Phase noise of a linear noisy tank: limits and scaling

Model

Represent the crystal by a series LCR tank without shunt capacitance: ω₀ = 1/√(LC), loaded Q = ω₀L/R ≫ 1, half-bandwidth ω_h = ω₀/(2Q). A negative resistance −R_a(A) cancels R at the steady current amplitude A. The tank dissipates P_s = RA²/2.

Tank and device together supply stationary, Gaussian, white voltage noise of one-sided density 4FkTR per hertz. This defines F; kT is the thermal energy.

Write the current as A(1 + a)cos(ω₀t + φ) and the noise as e_c cos(ω₀t + φ) − e_s sin(ω₀t + φ). The quadratures e_c, e_s are independent, each of two-sided density 4FkTR. For |a| ≪ 1 and offsets Δω = 2πΔf ≪ ω₀, the reactance is 2LΔω, so

dφ/dt = e_s/(2LA),
da/dt = −sω_h a + e_c/(2LA),

with limiter strength s = −(A/R)dR_a/dA > 0. Define ℒ as the two-sided phase spectrum per hertz. Leeson's formula follows:

ℒ = 4FkTR/(2LAΔω)² = (2FkT/P_s)[ω₀/(2QΔω)]². (1)

Dimensions

ℒ and kT/P_s are times. With the dimensionless groups x = Δω/ω_h and ε = 2FkTω_h/P_s, (1) becomes ω_hℒ = ε/x².

Small offset

The phase diffuses: ⟨[φ(t) − φ(0)]²⟩ = 2D|t|, with D = εω_h/2. The carrier correlation exp(−D|t|) transforms into the unit-area line 2D/(D² + Δω²).

• Δω ≫ D: the line is ℒ(1 − D²/Δω² + …).
• Δω ≪ D: it saturates as (2/D)(1 − Δω²/D² + …).

Thus (1) gives the phase-sideband-to-carrier ratio above the crossover x = ε/2.

Large offset

Let an output buffer add independent white current noise of one-sided density 4F_b kT/R. Its phase quadrature adds a floor:

ℒ_out = (2kT/P_s)(F/x² + F_b). (2)

The crossover is x = √(F/F_b), the half-bandwidth when F_b = F. Below it, the relative correction to (1) is F_b x²/F; above it, that to the floor is F/(F_b x²).

Leeson's formula (1) is compared with the output spectrum (2), both as 10 log₁₀(ℒ × 1 Hz), for a model oscillator at 100 MHz, 300 K and P_s = 0.1 mW, with assumed Q = 50000, F = 2 and F_b = 2. At small offsets the two fall together by 20 dB per decade, and at the crossover, 1 kHz, they differ by 3.0 dB. Beyond it (1) keeps falling, while (2) levels off at the buffer floor of -157.8 dBc/Hz.

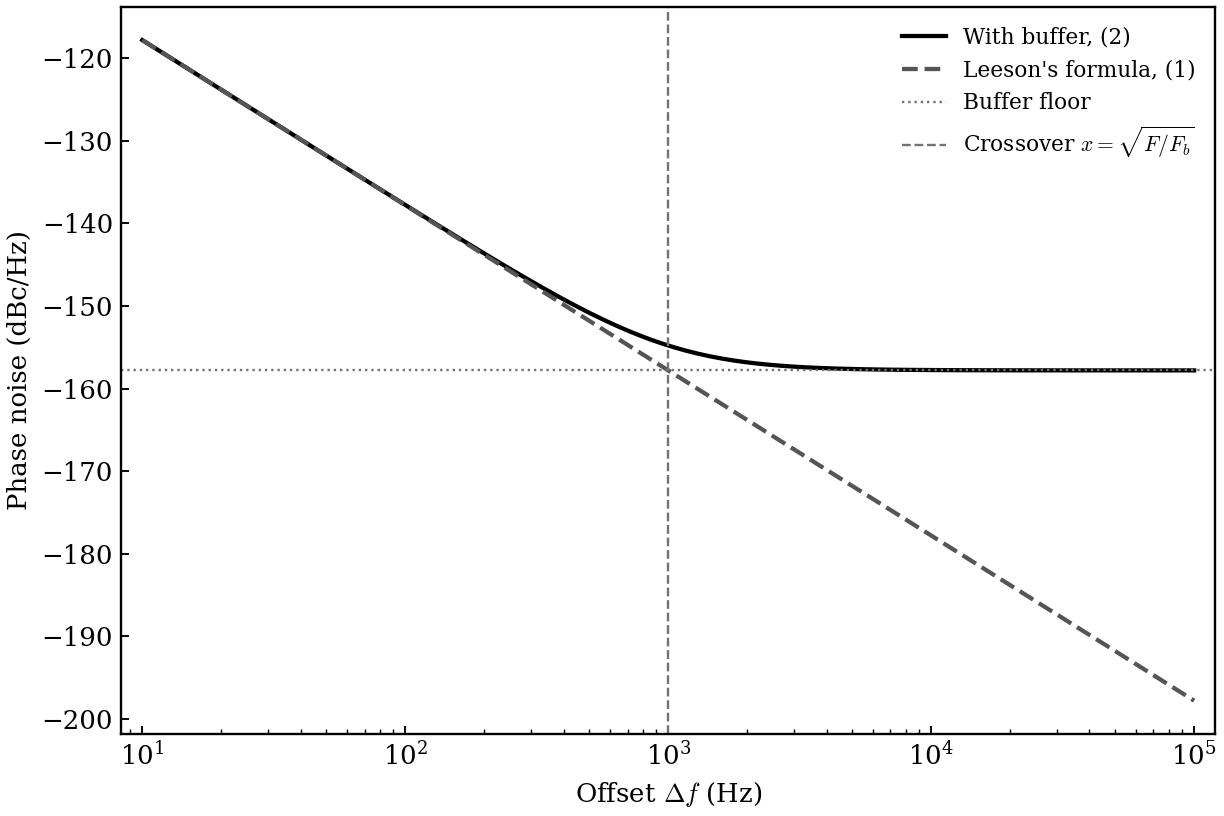

The full reactance L(ω − ω₀²/ω) multiplies the squared admittance by (1 + δ)²/(1 + δ/2)² = 1 + δ + …, where δ = Δω/ω₀. The envelope equations therefore need x ≪ 2Q.

Drive

The amplitude spectrum is 2D/(Δω² + s²ω_h²), with variance ε/(2s). Small a requires P_s ≫ FkTω_h/s.

Now let the resonance shift by the small fraction βP_s(1 + a)². Absorbing the mean shift in ω₀, dφ/dt gains 2βω₀P_s a, and (1) is multiplied by

1 + (P_s/P*)², P* = √(s² + x²)/(4Q|β|).

With other parameters fixed, ℒ ∝ 1/P_s + P_s/P*². It falls as 1/P_s at weak drive, is least at P*, and rises as P_s at strong drive.

Loading

Put R = R_m(1 + r), with R_m the crystal's resistance and Q₀ its unloaded quality factor. Then Q = Q₀/(1 + r). At fixed A, F and Δω, P_s ∝ 1 + r, so (1) scales as 1 + r: crystal-limited for r ≪ 1, load-limited for r ≫ 1, crossing at Q = Q₀/2.

Numbers

Take a model quartz oscillator at 100 MHz, 300 K and P_s = 0.1 mW. Assume Q = 50000, F = 2, F_b = 2, s = 1 and β = 0.001 W⁻¹. Then:

• ε = 1.04 × 10⁻¹²; line half-width D/(2π) = 5.20 × 10⁻¹⁰ Hz.
• Floor crossover: 1 kHz.
• Weak-drive bound: P_s ≫ 5.20 × 10⁻¹⁷ W.
• For x ≪ s, P* = 5 mW; the relative drive correction is 4.00 × 10⁻⁴.

Levels are 10 log₁₀(ℒ × 1 Hz), in dBc/Hz:

Δf (Hz) | from (1) | from (2)
10 | -117.8 | -117.8
100 | -137.8 | -137.8
1000 | -157.8 | -154.8
10000 | -177.8 | -157.8